\section*{The Weyl equation: helicity locking and monopole charge}

\subsection*{Splitting the Dirac equation}

\textbf{Student.} The Dirac equation has four components, and the matrices in its kinetic term stay four by four when the mass goes to zero. Why should two components be enough?

\textbf{Lecturer.} Let us fix the premises first. We treat $\psi(\mathbf r,t)$ as a single-particle wave function in three space dimensions, with right-handed axes, SI units and $\mathbf p=-i\hbar\nabla$. Repeated Cartesian indices are summed. The Pauli matrices have their standard form, with $\sigma_x$ and $\sigma_z$ real and $\sigma_y$ imaginary, and obey
\begin{equation}
\sigma_j\sigma_l=\delta_{jl}+i\epsilon_{jln}\sigma_n,\qquad \sigma_x\sigma_y\sigma_z=i .
\label{eq:pauli}
\end{equation}
The free Dirac equation for mass $m$ is
\begin{equation}
i\hbar\,\partial_t\psi=H_D\psi,\qquad H_D=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2 ,
\end{equation}
where the four matrices $\alpha_j$, $\beta$ are Hermitian, square to one and anticommute with each other. These conditions are met by
\begin{equation}
\alpha_j=\begin{pmatrix}\sigma_j&0\\0&-\sigma_j\end{pmatrix},\qquad
\beta=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad
\psi=\begin{pmatrix}\psi_+\\ \psi_-\end{pmatrix},
\label{eq:rep}
\end{equation}
in which each entry of $\psi$ has two components. With $\chi=\pm1$, the two rows of the Dirac equation read
\begin{equation}
i\hbar\,\partial_t\psi_\chi=\chi c\,\boldsymbol\sigma\cdot\mathbf p\,\psi_\chi+mc^2\psi_{-\chi}.
\end{equation}
The mass term couples them. For $m=0$ they become the two independent Weyl equations
\begin{equation}
i\hbar\,\partial_t\psi_\chi=H_\chi\psi_\chi,\qquad H_\chi=\chi c\,\boldsymbol\sigma\cdot\mathbf p .
\label{eq:weyl}
\end{equation}

\textbf{Student.} You chose block-diagonal matrices and then found blocks. That could be an accident of your basis.

\textbf{Lecturer.} Then define, in any basis, the chirality operator $\gamma_5=-i\alpha_x\alpha_y\alpha_z$. The anticommutation rules make it Hermitian with square one. Moving an $\alpha_j$ through it costs two sign changes, and moving $\beta$ through it costs three. Hence $\gamma_5$ commutes with every $\alpha_j$ and anticommutes with $\beta$, so that
\begin{equation}
[H_D,\gamma_5]=2mc^2\beta\gamma_5 .
\end{equation}
For $m=0$ the eigenspaces of $\gamma_5$ therefore evolve separately. The invertible matrix $\beta$ maps each onto the other, so both have dimension two. In the basis \eqref{eq:rep}, $\gamma_5$ is $+1$ on $\psi_+$ and $-1$ on $\psi_-$. The label $\chi$ is its eigenvalue, the chirality, and we call $\chi=+1$ right-handed.

\subsection*{Helicity locking}

\textbf{Student.} Handedness should mean spin along or against the momentum. You have not shown that $\boldsymbol\sigma$ has anything to do with spin.

\textbf{Lecturer.} The orbital angular momentum $\mathbf L=\mathbf r\times\mathbf p$ obeys $[L_j,p_l]=i\hbar\epsilon_{jln}p_n$. Together with \eqref{eq:pauli} this gives
\begin{equation}
[\mathbf L,\boldsymbol\sigma\cdot\mathbf p]=i\hbar\,\boldsymbol\sigma\times\mathbf p,\qquad
\bigl[\tfrac{\hbar}{2}\boldsymbol\sigma,\boldsymbol\sigma\cdot\mathbf p\bigr]=-i\hbar\,\boldsymbol\sigma\times\mathbf p .
\end{equation}
The conserved angular momentum is $\mathbf L+\hbar\boldsymbol\sigma/2$, which identifies $\hbar\boldsymbol\sigma/2$ as the spin.

Now insert a plane wave $\psi_\chi=u\,e^{i(\mathbf k\cdot\mathbf r-Et/\hbar)}$ with $k=|\mathbf k|\neq0$ and $\hat{\mathbf k}=\mathbf k/k$. Equation \eqref{eq:weyl} becomes
\begin{equation}
\chi\hbar ck\,(\boldsymbol\sigma\cdot\hat{\mathbf k})\,u=Eu .
\end{equation}
Define the helicity $\lambda$ as the eigenvalue of $\boldsymbol\sigma\cdot\hat{\mathbf k}$, that is, the spin along the momentum in units of $\hbar/2$. This matrix is traceless and, by \eqref{eq:pauli}, squares to one, so $\lambda=\pm1$. The Hamiltonian is a multiple of it, and $E=\chi\lambda\hbar ck$. Labelling the upper and lower bands by $s=+1$ and $s=-1$, we obtain
\begin{equation}
E_s=s\hbar ck,\qquad \lambda=s\chi .
\label{eq:lock}
\end{equation}
Helicity equals chirality in the positive-energy band and is opposite to it in the negative-energy band.

\textbf{Student.} Helicity refers to the momentum, which depends on the observer. Can I not reverse it by changing frame?

\textbf{Lecturer.} Write the plane-wave equation as $(E-\chi c\,\boldsymbol\sigma\cdot\mathbf p)u=0$, with $\mathbf p=\hbar\mathbf k$, and take the $z$ axis along your boost. With rapidity $\eta$, the transverse momentum is unchanged and
\begin{equation}
E'=E\cosh\eta-cp_z\sinh\eta,\qquad cp_z'=cp_z\cosh\eta-E\sinh\eta .
\end{equation}
Let $S=\exp(\chi\eta\sigma_z/2)$. Because $\sigma_z$ anticommutes with $\sigma_x$ and $\sigma_y$, we have $S\sigma_xS=\sigma_x$ and $S\sigma_yS=\sigma_y$, while $S^2=\cosh\eta+\chi\sigma_z\sinh\eta$. Multiplying out,
\begin{equation}
S\,(E-\chi c\,\boldsymbol\sigma\cdot\mathbf p)\,S=E'-\chi c\,\boldsymbol\sigma\cdot\mathbf p' .
\end{equation}
Thus $u'=S^{-1}u$ solves the equation with the same $\chi$ in the new frame. Also $|cp_z|\le|E|$ and $|\sinh\eta|<\cosh\eta$, so $E'$ has the sign of $E$. Neither $\chi$ nor $s$ changes, and by \eqref{eq:lock} neither does the helicity.

\subsection*{Parity and charge conjugation}

\textbf{Student.} A space inversion should reverse it, since momentum changes sign and spin does not. But why would reversing the charge affect handedness? There is no charge in your equation.

\textbf{Lecturer.} Give the particle a charge $q$ and couple it minimally to real potentials $V$ and $\mathbf A$:
\begin{equation}
i\hbar\,\partial_t\psi_\chi=\bigl[\chi c\,\boldsymbol\sigma\cdot(\mathbf p-q\mathbf A)+qV\bigr]\psi_\chi .
\label{eq:coupled}
\end{equation}
For parity, $P$, define
\begin{equation}
\psi^P(\mathbf r,t)=\psi_\chi(-\mathbf r,t),\quad
\mathbf A^P(\mathbf r,t)=-\mathbf A(-\mathbf r,t),\quad
V^P(\mathbf r,t)=V(-\mathbf r,t).
\end{equation}
By the chain rule, $(\mathbf p-q\mathbf A^P)\psi^P$ at $\mathbf r$ equals $-(\mathbf p-q\mathbf A)\psi_\chi$ at $-\mathbf r$. The other terms keep their signs. So $\psi^P$ obeys \eqref{eq:coupled} in the inverted potentials with $\chi$ replaced by $-\chi$. On four components this operation is $\psi\to\beta\psi(-\mathbf r,t)$, which swaps the two blocks.

For charge conjugation, $C$, take the complex conjugate of \eqref{eq:coupled}. Both $i\hbar\,\partial_t$ and $\mathbf p$ change sign, and multiplying through by $-1$ gives
\begin{equation}
i\hbar\,\partial_t\psi_\chi^*=\bigl[\chi c\,\boldsymbol\sigma^*\cdot(\mathbf p+q\mathbf A)-qV\bigr]\psi_\chi^* .
\end{equation}
The charge is reversed, but the matrices are now $\boldsymbol\sigma^*$. Introduce $Y=i\sigma_y$. It anticommutes with the real matrices $\sigma_x$, $\sigma_z$ and commutes with the imaginary $\sigma_y$, so
\begin{equation}
Y\boldsymbol\sigma^*Y^{-1}=-\boldsymbol\sigma .
\end{equation}
The function $\psi^C=Y\psi_\chi^*$ therefore satisfies
\begin{equation}
i\hbar\,\partial_t\psi^C=\bigl[-\chi c\,\boldsymbol\sigma\cdot(\mathbf p+q\mathbf A)-qV\bigr]\psi^C .
\end{equation}
This is \eqref{eq:coupled} with both $q$ and $\chi$ reversed. Composing the two operations, with the potentials inverted whenever $P$ acts, we have
\begin{equation}
P:(\chi,q)\to(-\chi,q),\qquad
C:(\chi,q)\to(-\chi,-q),\qquad
CP:(\chi,q)\to(\chi,-q).
\label{eq:cp}
\end{equation}
Thus $P$ and $C$ each exchange the two free Weyl equations, and $CP$ maps each into itself.

\textbf{Student.} Perhaps you picked the wrong matrices. A cleverer one might keep $P$ or $C$ inside a single equation.

\textbf{Lecturer.} For $P$ you would need a constant invertible matrix $U$ with $U\sigma_jU^{-1}=-\sigma_j$ for all three $j$. Multiply the three relations in the order $x,y,z$. By \eqref{eq:pauli} the left side is $i$ and the right side is $-i$, a contradiction. For $C$ you would need $U\sigma_j^*U^{-1}=\sigma_j$, and the same product gives $-i=i$. No such matrices exist.

\textbf{Student.} Then $CP$ bothers me. It should turn a particle into an antiparticle of opposite helicity, yet you say that the equation fixes the helicity.

\textbf{Lecturer.} It fixes the helicity within each band. Acting on a positive-energy plane wave, $CP$ gives $Yu^*e^{i(\mathbf k\cdot\mathbf r+Et/\hbar)}$, which has the same $\mathbf k$, the energy $-E$ and hence the helicity $-\chi$. Define an antiparticle as a vacancy in the filled lower band. Removing that state changes the total energy by $+E$, the momentum by $-\hbar\mathbf k$ and the spin by minus the spin of the state. Momentum and spin are both reversed, so the vacancy also has helicity $-\chi$. One Weyl equation describes particles of helicity $\chi$ and antiparticles of helicity $-\chi$, and $CP$ pairs them.

\subsection*{The monopole}

\textbf{Student.} So far the spin just follows the momentum. Where is there a monopole in that?

\textbf{Lecturer.} It lies in the dependence of the normalised spinor on $\mathbf k$. Our sign convention for the Berry connection and curvature is
\begin{equation}
\boldsymbol{\mathcal A}=i\,u^\dagger\nabla_{\mathbf k}u,\qquad
\boldsymbol\Omega=\nabla_{\mathbf k}\times\boldsymbol{\mathcal A}.
\end{equation}
A change of phase $u\to e^{i\zeta(\mathbf k)}u$ sends $\boldsymbol{\mathcal A}$ to $\boldsymbol{\mathcal A}-\nabla_{\mathbf k}\zeta$ and leaves $\boldsymbol\Omega$ unchanged. With polar angle $\theta$ and azimuth $\phi$ of $\mathbf k$,
\begin{equation}
\boldsymbol\sigma\cdot\hat{\mathbf k}=
\begin{pmatrix}\cos\theta&e^{-i\phi}\sin\theta\\ e^{i\phi}\sin\theta&-\cos\theta\end{pmatrix},
\end{equation}
and the angle-difference formulas show that its eigenvectors for $\lambda=\pm1$ are
\begin{equation}
u_+=\begin{pmatrix}\cos\frac\theta2\\ e^{i\phi}\sin\frac\theta2\end{pmatrix},\qquad
u_-=\begin{pmatrix}\sin\frac\theta2\\ -e^{i\phi}\cos\frac\theta2\end{pmatrix}.
\end{equation}
They do not depend on $k$, and the two terms in $u_\lambda^\dagger\partial_\theta u_\lambda$ cancel. The azimuthal derivative gives $i\,u_+^\dagger\partial_\phi u_+=-\sin^2(\theta/2)$ and $i\,u_-^\dagger\partial_\phi u_-=-\cos^2(\theta/2)$. The gradient supplies a factor $1/(k\sin\theta)$, so
\begin{equation}
\boldsymbol{\mathcal A}=\mathcal A_\phi\,\hat{\boldsymbol\phi},\qquad
\mathcal A_\phi=-\frac{1-\lambda\cos\theta}{2k\sin\theta}.
\end{equation}
Since $k\mathcal A_\phi$ is independent of $k$, the curl is radial:
\begin{equation}
\boldsymbol\Omega=\frac{\hat{\mathbf k}}{k\sin\theta}\,\partial_\theta(\sin\theta\,\mathcal A_\phi)
=-\lambda\,\frac{\hat{\mathbf k}}{2k^2}
=-s\chi\,\frac{\hat{\mathbf k}}{2k^2}.
\label{eq:curv}
\end{equation}
The last step uses the locking relation \eqref{eq:lock}. The magnitude is $1/(2k^2)$ in either band. Multiplying by the area $4\pi k^2$ gives the outward flux $\Phi$ through a sphere about the origin, and we define the monopole charge $Q$ from it:
\begin{equation}
\Phi=-2\pi s\chi,\qquad Q=\frac{\Phi}{2\pi}=-s\chi .
\label{eq:flux}
\end{equation}
Changing either the band or the chirality reverses the sign.

\textbf{Student.} That cannot be right. The flux of a curl through a closed surface is zero by Stokes' theorem.

\textbf{Lecturer.} The theorem requires a connection that is smooth over the whole surface. At the south pole $u_+$ still depends on $\phi$, so it has no limit there, and $u_-$ has the same defect at the north pole. Multiplication by $e^{-i\phi}$ moves each defect to the opposite pole. We therefore use a spinor $u^N$ that is smooth on the northern hemisphere and a spinor $u^S$ that is smooth on the southern one. For $\lambda=+1$ take $u^N=u_+$ and $u^S=e^{-i\phi}u_+$; for $\lambda=-1$ take $u^N=e^{-i\phi}u_-$ and $u^S=u_-$. In both cases
\begin{equation}
u^S=e^{-i\lambda\phi}u^N,\qquad
\boldsymbol{\mathcal A}^S=\boldsymbol{\mathcal A}^N+\lambda\nabla_{\mathbf k}\phi .
\end{equation}
Apply Stokes' theorem to each hemisphere. Their boundaries run along the equator in opposite senses, so, integrating towards increasing $\phi$,
\begin{equation}
\Phi=\oint(\boldsymbol{\mathcal A}^N-\boldsymbol{\mathcal A}^S)\cdot d\mathbf k=-2\pi\lambda ,
\end{equation}
in agreement with \eqref{eq:flux}. Your argument shows that no choice of phase is smooth on the whole sphere. The field \eqref{eq:curv} has zero divergence for $\mathbf k\neq0$, so its source sits at the node, the point where the bands touch:
\begin{equation}
\nabla_{\mathbf k}\cdot\boldsymbol\Omega=-2\pi s\chi\,\delta^3(\mathbf k).
\end{equation}

\subsection*{Anisotropic velocities}

\textbf{Student.} You have relied on spherical symmetry throughout. A crystal has neither that nor a $\gamma_5$ handed down from the Dirac equation. What does chirality mean there?

\textbf{Lecturer.} Take these premises: two bands touch at a point, from which we measure $\mathbf k$ and the energy; they are described in a fixed orthonormal basis of two states; and the Hamiltonian is linear in $\mathbf k$. The unit matrix and the Pauli matrices span the Hermitian two-by-two matrices. A term proportional to the unit matrix shifts both energies equally and leaves the eigenvectors unchanged, so we set it to zero. What remains is
\begin{equation}
H=\hbar\,\sigma_iv_{ij}k_j=\hbar\,\boldsymbol\sigma\cdot\mathbf d,\qquad
\mathbf d=v\mathbf k,\qquad E_s=s\hbar|v\mathbf k| ,
\label{eq:aniso}
\end{equation}
with a real, constant velocity matrix $v$. We require $\det v\neq0$, so that the node is isolated. Here $\boldsymbol\sigma$ acts on the two basis states and is called a pseudospin.

The singular value decomposition gives $v=O_1DO_2^{\mathsf T}$, with orthogonal $O_1$, $O_2$ and a diagonal $D$ whose entries are the positive principal velocities $v_1,v_2,v_3$. In three dimensions an orthogonal matrix is its determinant times a proper rotation. Collecting the two signs,
\begin{equation}
v=\chi R_1DR_2^{\mathsf T},\qquad \chi=\operatorname{sign}(\det v),
\label{eq:chi}
\end{equation}
with proper rotations $R_1$, $R_2$. A unitary change of the two basis states rotates $\boldsymbol\sigma$ properly, and every proper rotation arises in this way, because $SU(2)$ covers $SO(3)$. Such a change removes $R_1$, and a rotation of the $\mathbf k$ axes removes $R_2$. Neither operation alters $\det v$. In this principal frame
\begin{equation}
H=\chi\hbar\,(v_1\sigma_xk_x+v_2\sigma_yk_y+v_3\sigma_zk_z).
\end{equation}
This is the Weyl Hamiltonian with stretched axes, so \eqref{eq:chi} is the chirality. For $v=\chi c$ times the unit matrix, $\det v=\chi c^3$ and we recover the earlier definition.

\textbf{Student.} But the pseudospin now follows $\mathbf d$, and $\mathbf d$ need not be parallel to $\mathbf k$. Have you not lost the locking?

\textbf{Lecturer.} Its sign survives. The projector on band $s$ is $(1+s\,\boldsymbol\sigma\cdot\mathbf d/|\mathbf d|)/2$, so $\langle\boldsymbol\sigma\rangle=s\,\mathbf d/|\mathbf d|$. In the principal frame,
\begin{equation}
\langle\boldsymbol\sigma\rangle\cdot\hat{\mathbf k}
=s\chi\,\frac{v_1k_x^2+v_2k_y^2+v_3k_z^2}{k\,|D\mathbf k|}.
\end{equation}
The fraction is positive. By the Cauchy--Schwarz inequality it is at most one, and it equals one along each principal axis.

\textbf{Student.} And the curvature? It cannot still be $1/(2k^2)$ in every direction.

\textbf{Lecturer.} We can obtain it from the isotropic result, in any right-handed frame. The spinor of band $s$ is the eigenvector of $\boldsymbol\sigma\cdot\mathbf d/|\mathbf d|$ with eigenvalue $s$. As a function of $\mathbf d$ it has a connection $\tilde{\boldsymbol{\mathcal A}}$ and, by \eqref{eq:curv}, the curvature $\tilde{\boldsymbol\Omega}=-s\,\mathbf d/(2|\mathbf d|^3)$. The chain rule gives $\mathcal A_n=v_{bn}\tilde{\mathcal A}_b$ and $\partial/\partial k_j=v_{aj}\,\partial/\partial d_a$. Therefore
\begin{equation}
\Omega_l=\epsilon_{ljn}v_{aj}v_{bn}\frac{\partial\tilde{\mathcal A}_b}{\partial d_a}
=(\det v)\,(v^{-1})_{li}\,\tilde\Omega_i ,
\end{equation}
where we used the determinant identity $\epsilon_{ljn}v_{il}v_{aj}v_{bn}=(\det v)\,\epsilon_{iab}$. Since $v^{-1}\mathbf d=\mathbf k$,
\begin{equation}
\boldsymbol\Omega=-s\,\frac{(\det v)\,\mathbf k}{2\,|v\mathbf k|^3}.
\label{eq:curvaniso}
\end{equation}
The field is still radial, but its strength depends on direction. With $d\omega$ the element of solid angle, its flux through a sphere is
\begin{equation}
\Phi=-\frac{s\det v}{2}\oint\frac{d\omega}{|v\hat{\mathbf k}|^3}.
\label{eq:fluxint}
\end{equation}

\textbf{Student.} That integral looks as though it depends on all nine entries of $v$.

\textbf{Lecturer.} Compute the volume of the ellipsoid $|v\mathbf k|\le w$, for any $w>0$, in two ways. Its radius in the direction $\hat{\mathbf k}$ is $w/|v\hat{\mathbf k}|$. It is also the image of a ball of radius $w$ under $v^{-1}$. Hence
\begin{equation}
\frac{w^3}{3}\oint\frac{d\omega}{|v\hat{\mathbf k}|^3}=\frac{4\pi w^3}{3\,|\det v|}.
\end{equation}
The angular integral is $4\pi/|\det v|$, and \eqref{eq:fluxint} becomes
\begin{equation}
\Phi=-2\pi s\operatorname{sign}(\det v),\qquad Q=-s\chi .
\label{eq:result}
\end{equation}
For every Hamiltonian \eqref{eq:aniso} with $\det v\neq0$, the sign of the determinant and the band fix the monopole charge. The sizes of the velocities determine how the flux is distributed over directions.

\subsection*{A numerical illustration}

\textbf{Student.} Suppose I want to apply this to a crystal such as NbP. What do I have to put in?

\textbf{Lecturer.} You need the velocity matrix of a node. We take a model node, so the results belong to the model and are not values for NbP. Assume the velocity scale $v_0$ to be 10⁵ m/s, and assume
\begin{equation}
v=v_0\begin{pmatrix}1&3&0\\ 2&1&0\\ 0&0&1\end{pmatrix}.
\end{equation}

\textbf{Student.} All the diagonal entries are positive, so I would call it right-handed.

\textbf{Lecturer.} The off-diagonal product outweighs the diagonal one:
\begin{equation}
\det v=v_{zz}(v_{xx}v_{yy}-v_{xy}v_{yx})=-5\,v_0^3,\qquad \chi=-1.
\end{equation}
The node is left-handed. Its principal velocities, the square roots of the eigenvalues of $v^{\mathsf T}v$, are 1.00 × 10⁵ m/s, 1.38 × 10⁵ m/s and 3.62 × 10⁵ m/s.

Choose a sphere of radius $k$ equal to 0.1 nm$^{-1}$. On it an isotropic node has curvature of magnitude $1/(2k^2)$, which is 50 nm$^2$. For our node, $|v\hat{\mathbf k}|$ along a coordinate axis is the length of the corresponding column of $v$. Equations \eqref{eq:aniso} and \eqref{eq:curvaniso} then give, for the upper band:

\begin{center}
\begin{tabular}{cccc}
\hline
Direction & $|v\hat{\mathbf k}|/v_0$ & $E_+$ (meV) & $\boldsymbol\Omega\cdot\hat{\mathbf k}$ (nm$^2$)\\
\hline
$x$ & 2.24 & 14.7 & 22.4\\
$y$ & 3.16 & 20.8 & 7.91\\
$z$ & 1 & 6.58 & 250\\
\hline
\end{tabular}
\end{center}

The curvature points outward. It is larger than the isotropic value along $z$ and smaller along $x$ and $y$.

Equation \eqref{eq:curvaniso} also gives the curvature between the axes, and the figure shows $\boldsymbol\Omega\cdot\hat{\mathbf k}$ for the upper band against the polar angle $\theta$ in the $xz$ and $yz$ planes, on the same sphere of radius 0.1 nm$^{-1}$. Both curves peak at 250 nm$^2$ at the poles and fall through the isotropic value to the tabulated $x$ and $y$ entries at the equator. The anisotropy changes the strength of the curvature with direction, but never its sign.

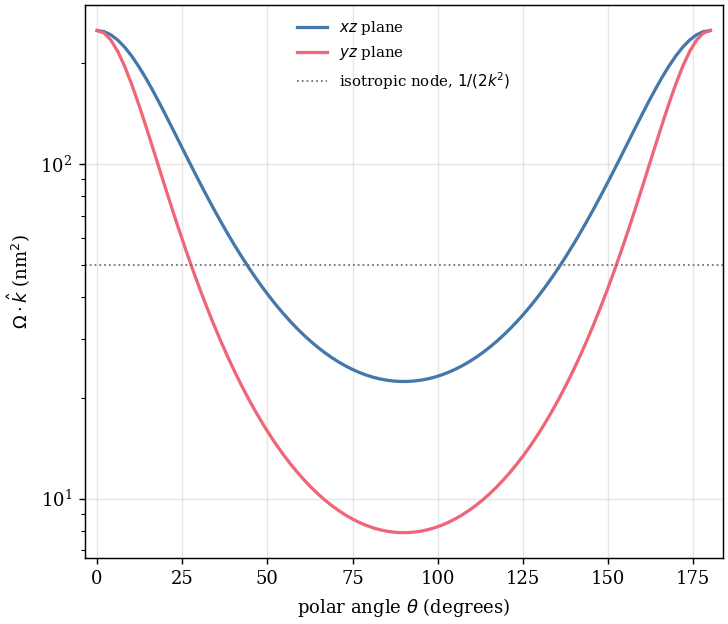

\textbf{Student.} The entries for $z$ and $y$ differ by a factor of 31.6. I would like to see the flux come out without the ellipsoid argument.

\textbf{Lecturer.} Integrate \eqref{eq:fluxint} directly. With $\mu=\cos\theta$, the block form of our matrix gives
\begin{equation}
|v\hat{\mathbf k}|^2=g\,(1-\mu^2)+v_{zz}^2\mu^2,\qquad
g(\phi)=(v_{xx}\cos\phi+v_{xy}\sin\phi)^2+(v_{yx}\cos\phi+v_{yy}\sin\phi)^2 .
\end{equation}
An antiderivative of $|v\hat{\mathbf k}|^{-3}$ with respect to $\mu$ is $\mu/(g\,|v\hat{\mathbf k}|)$, so the integral from $\mu=-1$ to $\mu=1$ is $2/(g\,|v_{zz}|)$. Numerical quadrature over the azimuth then gives, for $s=+1$,
\begin{equation}
\Phi=-\frac{\det v}{|v_{zz}|}\int_0^{2\pi}\frac{d\phi}{g(\phi)}=6.2832,\qquad
\frac{\Phi}{2\pi}=1.0000.
\end{equation}
This agrees with \eqref{eq:result} for $\chi=-1$. The model node has monopole charge $+1$ in its upper band and $-1$ in its lower band.